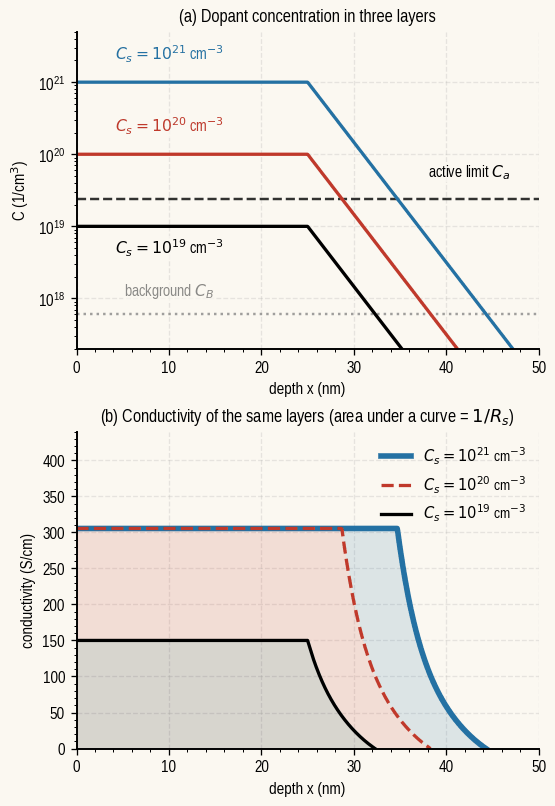

**Figure 1.** Model doped layers with parameters close to those of antimony in silicon. (a) Chemical dopant concentration $C$ for three plateau concentrations $C_s$. Dashed line: active limit $C_a$ at 1050 °C; dotted line: background doping $C_B$ of opposite type. (b) Local conductivity of the same layers, with concentration-dependent mobility. Each curve ends at the junction depth $x_j$, where $C = C_B$. The full area under a curve, down to the axis, is the sheet conductance $1/R_s$, with $R_s$ the sheet resistance.

Above the active limit, additional dopant lowers the sheet resistance by widening the conducting layer, not by making its plateau more conductive. The red and blue profiles in Fig. 1a differ tenfold in concentration, yet their plateaus in Fig. 1b coincide, because the model lets dopants in excess of $C_a$ neither supply carriers nor scatter them. What changes is the depth at which each profile falls through the dashed line. Since the tails have the same slope, the entire falling edge of the conductivity moves deeper without changing shape. The blue strip in Fig. 1b therefore has the same horizontal width $\Delta x$ at every height, and its area is that of a rectangle despite its curved sides:

$$\Delta(1/R_s)=\sigma_{\mathrm{max}}\,\Delta x,$$

where $\sigma_{\mathrm{max}}$ is the shared plateau conductivity. With $\Delta x$ read between the feet of the red and blue curves and $\sigma_{\mathrm{max}}\approx 305$ S/cm, the gain is about $1.8\times10^{-4}$ S. Added to the conductance of the red layer, for which $R_s = 1034$ Ω/square, this gives about 870 Ω/square: a reduction of only 16% for ten times the plateau concentration. Each further decade in $C_s$ would add another strip of equal area, so the sheet conductance grows with the logarithm of the concentration.

The step from black to red is different, since it starts below the active limit. Here the plateau itself rises, but only about twofold: activation stops at $C_a$, and the mobility falls as the active concentration increases. The step from red to blue brings no such rise, and its cost appears on the depth axis, where $x_j$ increases by about 16%. The product $R_s x_j$ consequently falls by only about 3%. For these profiles, raising $C_s$ beyond the active limit mainly exchanges a shallower junction for a lower sheet resistance: the local conductivity increases only beyond the end of the red plateau, and nowhere does it exceed $\sigma_{\mathrm{max}}$.

The run behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
